# Bond energies from balanced growth: comments on a model of InAs(001)

**The problem.** Treat InAs(001) near its decomposition limit as a solid-on-solid model: a periodic square lattice of $M$ columns, at least three along each side, with one model atom per InAs unit. The arsenic supply is fixed and surface hops are left out. Every column receives atoms at the same rate $F$. A top atom with $n$ lateral neighbours desorbs at the rate

$$r_n=\nu\,e^{-\beta(E_0+nE_1)},\qquad \beta=1/kT,\quad E_1>0 .$$

The following data are made for this exercise and rounded. $F_{\rm eq}$ is the deposition rate at which the surface is in equilibrium, and $r_0$ is the desorption rate of an isolated atom on a terrace. Errors are independent standard errors of the natural logarithm.

| quantity | $T$ (K) | value (s⁻¹) | error of logarithm |
|---|---|---|---|
| $F_{\rm eq}=F_1$ | 720 | 8.0 × 10⁻⁴ | $s=$ 0.05 |
| $F_{\rm eq}=F_2$ | 800 | 3.2 × 10⁻² | $s=$ 0.05 |
| $r_0$ | 800 | 46 | $q=$ 0.10 |

Find $\nu$, $E_0$ and $E_1$, with their errors.

**Comment 1, on "equilibrium fixes $F$".** Fill one complete layer on a flat surface, atom by atom. The surface shape, meaning the set of height differences, returns to its start. In equilibrium, the product of the rates around such a cycle equals the product for the reversed cycle (Kolmogorov's criterion). The layer has $2M$ lateral bonds, and each is counted once, when its second atom arrives. Hence $F^M=\nu^M e^{-\beta(ME_0+2ME_1)}$, or

$$F_{\rm eq}=\nu\,e^{-\beta(E_0+2E_1)}=r_2 .$$

This is the desorption rate from a kink, a site with two lateral neighbours.

**Comment 2, on "one rate balances all sites".** The cycle shows that this $F$ is necessary. To see that it suffices, let $S=\sum|h_i-h_j|$ over neighbouring pairs. Adding an atom changes $S$ by $-1$ for each neighbour column that is higher and by $+1$ for each of the others, so $\Delta S=4-2n$. Give each shape the weight $w=e^{-\beta E_1S/2}$, which is summable because $E_1>0$. Then

$$r_n\,\frac{w_{\rm after}}{w_{\rm before}}=\nu e^{-\beta(E_0+nE_1)}e^{-\beta E_1(2-n)}=F_{\rm eq}.$$

Each deposition is balanced by its own reversal, so net growth vanishes.

**Comment 3, on "two neighbours".** The mean of $n$ is not two. Summing the balance over shapes and sites gives $\langle e^{-\beta nE_1}\rangle=e^{-2\beta E_1}$. The exponential is strictly convex and $n$ fluctuates, so $\langle n\rangle>2$.

**Comment 4, on what the data determine.** Write $E_K=E_0+2E_1$ and $\Delta=\beta_1-\beta_2$. The balance rates alone give $\nu$ and $E_K$; the isolated atom separates the two energies:

$$E_K=\frac{\ln(F_2/F_1)}{\Delta},\qquad E_1=\frac{\ln(r_0/F_2)}{2\beta_2},$$
$$E_0=E_K-2E_1,\qquad \ln\nu=\ln F_2+\beta_2E_K ,$$

with rates in s⁻¹ inside single logarithms. The data yield $E_K=$ 2.29 eV, $E_1=$ 0.251 eV, $E_0=$ 1.79 eV and $\nu=$ 8.4 × 10¹² s⁻¹. These are parameters of the model.

The desorption rates $r_0$ of an isolated atom and $r_2=F_{\rm eq}$ of a kink atom are plotted against inverse temperature, with $\nu$, $E_0$ and $E_1$ held at the values just found. The two balance rates fix the slope of the lower line and hence $E_K$, while the single datum for $r_0$ fixes the gap between the lines, a factor of $e^{2\beta_2E_1}=$ 1400 at 800 K. The upper line is less steep because its slope is set by $E_0$ alone.

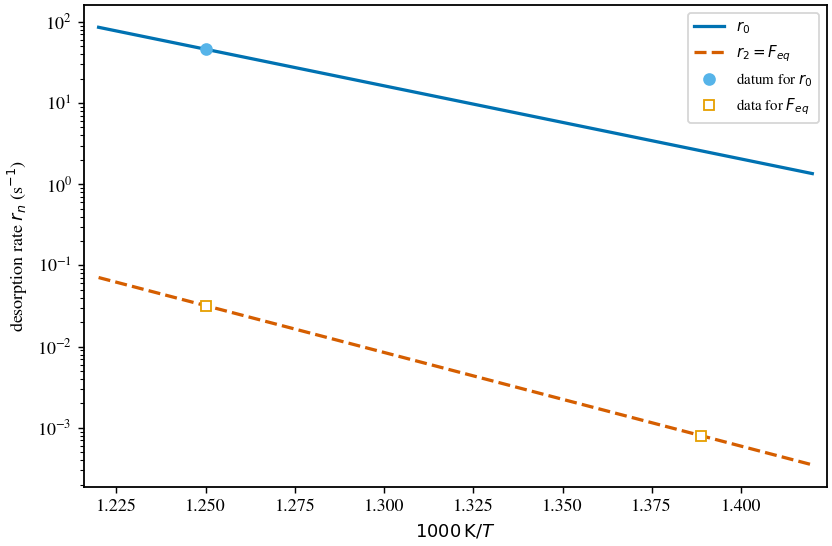

**Comment 5, on errors in the rates.** The formulas are linear in the logarithms of the data. Collecting the coefficient of each logarithm before squaring gives

$$\sigma(E_K)=\frac{\sqrt2\,s}{\Delta},\qquad \sigma(E_1)=\frac{\sqrt{s^2+q^2}}{2\beta_2},$$
$$\sigma(\ln\nu)=\frac{s\sqrt{\beta_1^2+\beta_2^2}}{\Delta},$$
$$\sigma^2(E_0)=\frac{s^2}{\Delta^2}\left(1+\frac{\beta_1^2}{\beta_2^2}\right)+\frac{q^2}{\beta_2^2}.$$

The standard errors are 0.044 eV for $E_K$, 0.0039 eV for $E_1$ and 0.047 eV for $E_0$. For $\nu$ the error is a factor of 2.0. $E_1$ is better determined than $E_0$ because its formula does not contain the small difference $\Delta$.

**Comment 6, on a shared thermometer error.** Raise both recorded temperatures by $\delta$. To first order,

$$\delta E_K=E_K\,\delta\left(\frac1{T_1}+\frac1{T_2}\right),\qquad \delta E_1=E_1\frac{\delta}{T_2},$$
$$\delta E_0=\delta E_K-2\,\delta E_1,\qquad \delta\ln\nu=\frac{\delta\,\ln(F_2/F_1)}{T_2-T_1}.$$

For $\delta=$ 2 K, $E_0$ shifts by 0.011 eV, $E_1$ by 0.0006 eV and $\ln\nu$ by 0.092. Averaging repeated rate readings does not remove these shifts.

**Comment 7, on using the uncertain $\nu$.** The errors of $\ln\nu$ and $E_K$ are correlated. At an intermediate temperature put $a=(\beta-\beta_2)/\Delta$, so that $0<a<1$. Then

$$\ln F_{\rm eq}=a\ln F_1+(1-a)\ln F_2,\qquad \sigma(\ln F_{\rm eq})=s\sqrt{a^2+(1-a)^2}<s .$$

At 760 K this gives $F_{\rm eq}=$ 0.0056 s⁻¹ with a logarithmic error of 0.035. Adding the errors of $\ln\nu$ and $\beta E_K$ as if they were independent would give 0.95. The inferred parameters must therefore be passed on with their covariance.